Dear colleague,

Metal stripes of period λ = 200 µm on a germanium wafer make the absorbed flux of your 0.5 ms flash vary across the surface. The temperature does not copy that variation in proportion: heat flows sideways from the strongly heated stripes to the weakly heated ones while the lamp is on. For an absorbed flux q₀ + q₁ cos(Kx), with K = 2π/λ, switched on at time t = 0, the cosine part of the surface temperature has the amplitude

    A(t) = [q₁/(kK)] erf(K√(Dt)).          (1)

Below I derive (1) twice, by different methods, and then put in the numbers for your stripes.

THE MODEL

The wafer fills the half-space z ≥ 0, with x along the surface, perpendicular to the stripes. Nothing depends on the third coordinate. T is the rise above the uniform starting temperature. The thermal conductivity k and the heat capacity per volume C are constants, and D = k/C is the diffusivity. The light is absorbed in the plane z = 0, at a rate that does not depend on temperature, and no heat is lost from the surface. The metal enters through the absorbed flux alone: it stores no heat and carries none sideways. Then

    ∂T/∂t = D(∂²T/∂x² + ∂²T/∂z²),
    −k ∂T/∂z = q₀ + q₁ cos(Kx) at z = 0, for t > 0,
    T = 0 at t = 0, and T stays finite at great depth.

The amplitude q₁ is half the difference between the largest and the smallest flux of the cosine pattern. In the same way, A is half the difference between the largest and the smallest surface temperature. The error function is erf(a) = (2/√π) ∫₀ᵃ exp(−u²) du, and erfc(a) = 1 − erf(a).

FIRST DERIVATION: ADDING UP HEAT PULSES

Cut the flash into short pulses and the surface into narrow strips, and follow the heat from each.

Step 1. One pulse on one strip. Let an energy ε per unit length be released at time zero on the line x = 0, z = 0. A time s later it has produced the temperature

    T = (ε/C) G,   G = exp[−(x² + z²)/(4Ds)] / (2πDs).

Three properties identify this as the right response. G satisfies the heat equation. Its derivative with respect to z vanishes at z = 0, so no heat leaves through the surface after the pulse. Its integral over all x and over z > 0 is 1, so the energy in the solid is ε. As s → 0 the heat is concentrated on the line where it was released.

Step 2. All strips. In a time interval ds, the strip between x′ and x′ + dx′ receives the energy q(x′) dx′ ds per unit length. The equation is linear, so the contributions add. At the surface, the cosine part of the flux gives

    T₁(x,t) = (q₁/C) ∫₀ᵗ ds ∫ dx′ cos(Kx′) exp[−(x − x′)²/(4Ds)] / (2πDs),

where s is the age of each pulse and x′ runs from −∞ to ∞.

Step 3. The sideways integral. Put x′ = x + y and expand cos(Kx + Ky). The term with sin(Ky) is odd in y and drops out. The remaining Gaussian integral is

    ∫ cos(Ky) exp[−y²/(4Ds)] dy = √(4πDs) exp(−DK²s).

The pattern therefore keeps its cosine shape, and a pulse of age s contributes to it with the weight exp(−DK²s). Since √(4πDs)/(2πDs) = 1/√(πDs), the amplitude is

    A(t) = (q₁/C) ∫₀ᵗ exp(−DK²s)/√(πDs) ds.          (2)

The factor 1/√(πDs) describes the sinking of heat into the depth. The exponential describes the sideways levelling.

Step 4. The time integral. Substitute u = K√(Ds), so that ds/√s = 2 du/(K√D). Then

    A(t) = [q₁/(CDK)] (2/√π) ∫₀^{K√(Dt)} exp(−u²) du.

With CD = k this is equation (1).

The same sum with K = 0 gives the rise due to the uniform flux, T₀(t) = (2q₀/k)√(Dt/π).

SECOND DERIVATION: RELAXATION TOWARDS THE STEADY STATE

This route starts from the end of the process. It finds the pattern that an endless exposure would establish, and then asks how much of it is still missing at time t.

Step 1. Separate the cosine. Write the patterned part of the temperature as θ(z,t) cos(Kx). Then

    ∂θ/∂t = D(∂²θ/∂z² − K²θ),
    −k ∂θ/∂z = q₁ at z = 0,
    θ = 0 at t = 0.

Step 2. The steady pattern. Setting the time derivative to zero leaves θ″ = K²θ. The solution that stays finite in the depth and carries the required flux is

    θₛ(z) = [q₁/(kK)] exp(−Kz).

All the patterned heat that enters under the hot stripes returns sideways to the cold ones. The steady pattern reaches a depth of order 1/K.

Step 3. The missing part. Define w = θₛ − θ. The two fluxes cancel, so w obeys the same differential equation with ∂w/∂z = 0 at the surface, and it starts from w(z,0) = θₛ(z). Functions cos(pz) with p ≥ 0 satisfy this surface condition. Inserted in the equation, each decays as exp[−D(K² + p²)t].

Step 4. Expand the starting profile. From

    ∫₀^∞ exp(−Kz) cos(pz) dz = K/(K² + p²)

the Fourier cosine theorem gives

    exp(−Kz) = (2/π) ∫₀^∞ K cos(pz)/(K² + p²) dp,   z ≥ 0.

Let every component decay at its own rate and set z = 0. The missing part at the surface is w(0,t) = [q₁/(kK)] J(t), with

    J(t) = (2/π) ∫₀^∞ K exp[−D(K² + p²)t]/(K² + p²) dp.

Step 5. Evaluate J. At t = 0 the integral is elementary and J(0) = 1. For t > 0, differentiation removes the denominator:

    dJ/dt = −(2KD/π) exp(−DK²t) ∫₀^∞ exp(−Dp²t) dp
          = −K√(D/(πt)) exp(−DK²t).

The function erfc(K√(Dt)) has this same derivative and also equals 1 at t = 0. Both functions are continuous there, so J(t) = erfc(K√(Dt)). The surface amplitude is the steady value minus the missing part,

    A(t) = [q₁/(kK)] [1 − erfc(K√(Dt))],

which is equation (1) again.

A CHECK BY SUBSTITUTION, AND THE PROFILE IN DEPTH

With a = K√(Dt) and ζ = z/(2√(Dt)), the full profile is

    θ(z,t) = [q₁/(2kK)] [exp(−Kz) erfc(ζ − a) − exp(Kz) erfc(ζ + a)].

Direct differentiation confirms the equation for θ and the surface flux q₁. For z > 0 both terms vanish as t → 0. At z = 0 the bracket is erfc(−a) − erfc(a) = 2 erf(a), which returns (1).

FINE AND COARSE PATTERNS

The number that decides the behaviour is a = K√(Dt).

For a fine pattern or a long flash, a → ∞ and erf(a) → 1. The amplitude saturates at q₁/(kK) = q₁λ/(2πk), in proportion to the period. The heat capacity has dropped out.

For a coarse pattern or a short flash, a → 0 and erf(a) → 2a/√π. Then

    A → (2q₁/k)√(Dt/π).

This is the uniform-flux formula with q₁ in place of q₀: each point warms as if its own flux covered the whole wafer. The period has dropped out.

The ratio of the true amplitude to this local response is

    S(a) = (√π/2) erf(a)/a = (1/a) ∫₀ᵃ exp(−u²) du.

S is the average of exp(−u²) between 0 and a. It therefore starts at 1 and falls steadily as a grows. Relative to the mean rise, the temperature contrast is A/T₀ = (q₁/q₀) S: the flux contrast reduced by the factor S.

Since erf(a) < 1 and S < 1 for every a > 0, the amplitude lies below both limiting formulas. The two limits are equal at a = √π/2, that is, at the period

    λ* = 4√(πDt).

YOUR STRIPES

For germanium I use k = 58 W/(m K), the compiled value of the Ioffe Institute, listed without a temperature. The model holds it constant during the flash. The heat capacity is an assumed C = 1.7 J/(cm³ K). The flash is a rectangle in time. I assume absorbed fluxes of 23 kW/cm² on bare germanium and 17 kW/cm² under the metal, with stripes and gaps of equal width. The temperatures that follow are those of this model.

Put x = 0 at the middle of a bare gap and call the flux difference Δq. The square pattern then has the Fourier components

    qₙ = [2Δq/(πn)] sin(nπ/2),   n = 1, 2, 3, …,

which vanish for even n. The mean flux is q₀ = 20 kW/cm², and the fundamental has q₁ = 2Δq/π = 3.82 kW/cm².

The diffusivity is D = 0.341 cm²/s, and the diffusion length at the end of the flash is √(Dt) = 131 µm. This gives a = 4.10. The missing fraction erfc(a) is 6.5 × 10⁻⁹, so your fundamental is saturated. Its amplitude is

    A = 21.0 K,

whereas the local response would be 97.1 K. The smoothing factor is S = 0.216. The mean surface rise is 508 K.

Saturation comes early. The amplitude reaches the fraction 0.9 of its final value when a = 1.16, which happens 0.0402 ms after switch-on. From then on the mean keeps rising while the stripe pattern gains at most the last tenth. The steady pattern falls by a factor e over the depth 1/K = 31.8 µm.

To see the whole square pattern, treat each component by (1) with nK in place of K. Between the middle of a gap and the middle of a metal stripe, every odd cosine changes sign, so the contributions to the difference double:

    ΔT = [4Δq/(πkK)] Σ (−1)ᵐ erf[(2m+1)a]/(2m+1)²,   m = 0, 1, 2, …

At the end of your flash the bare centres are hotter than the metal centres by ΔT = 38.4 K. Two separate wafers, each heated uniformly with one of the two fluxes, would differ by 152 K.

The same q₁ and the same flash, applied to cosine patterns of other periods, give:

    λ = 50 µm:  a = 16.4,  q₁/(kK) = 5.24 K,  A = 5.24 K
    λ = 200 µm:  a = 4.10,  q₁/(kK) = 21.0 K,  A = 21.0 K
    λ = 1000 µm:  a = 0.821,  q₁/(kK) = 105 K,  A = 79.0 K
    λ = 5000 µm:  a = 0.164,  q₁/(kK) = 524 K,  A = 96.2 K

The first two rows follow the saturated formula. The last is close to the local response of 97.1 K. The limits cross at λ* = 926 µm, and your period lies well on the fine side.

How does the amplitude at the end of the flash pass from one limit to the other as the period grows? The plot shows A against λ for the same germanium values, with q₁ = 3.82 kW/cm² and a flash of 0.5 ms held fixed, together with the two limiting formulas. The full result follows the saturated line at short periods, bends away below both limits around λ*, and approaches the local response at long periods.

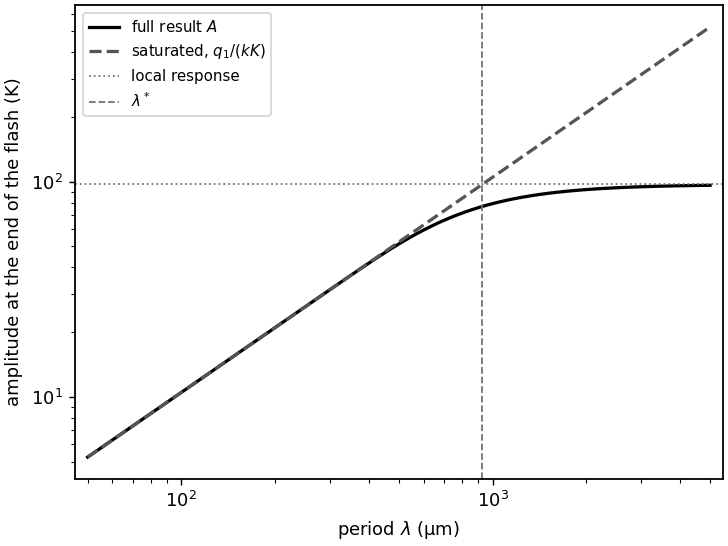

AFTER THE LAMP GOES OFF

Switching off at time tₚ is the same as adding, from tₚ on, a second flux of opposite sign. By linearity, for t > tₚ,

    A(t) = [q₁/(kK)] {erf(K√(Dt)) − erf(K√(D(t − tₚ)))},
    T₀(t) = (2q₀/k)√(D/π) [√t − √(t − tₚ)].

At 0.05 ms after switch-off, the stripe amplitude has dropped to 1.39 K, while the mean rise is still 372 K. The pattern is erased faster than the wafer surface cools.

WHAT EACH ROUTE ASSUMES

Both routes use the premises of the model:

– k and C are constant and the same everywhere, so that contributions add;
– the wafer is a half-space, with no heat returning from a back face;
– the heat enters in the surface plane, at a rate independent of temperature;
– there is no surface loss, and no heat storage or sideways conduction in the metal;
– the wafer starts at a uniform temperature.

The pulse route needs, in addition, the spreading law G of a single pulse below an insulated plane. It needs no steady state, so it also covers K = 0. It does not need constant lamp power either: if q₁ varies in time, replace it in (2) by q₁(t − s) under the integral. A flux of any shape in x can be inserted in step 2 in place of the cosine.

The relaxation route needs no spreading law. It needs a steady pattern to relax to, and therefore K > 0 and a flux that is constant after switch-on. It also uses the Fourier cosine theorem for the starting profile, and the uniqueness of the bounded solution of the heat equation with the given flux and starting temperature. The uniform part is not covered directly, because q₁/(kK) grows without bound as K → 0. It follows as the limit of (1) for K → 0 at fixed t, with q₀ written for q₁.

The two routes thus reach the same amplitude from opposite ends: one counts the heat that has arrived since the lamp came on, the other subtracts what is still missing from the final pattern.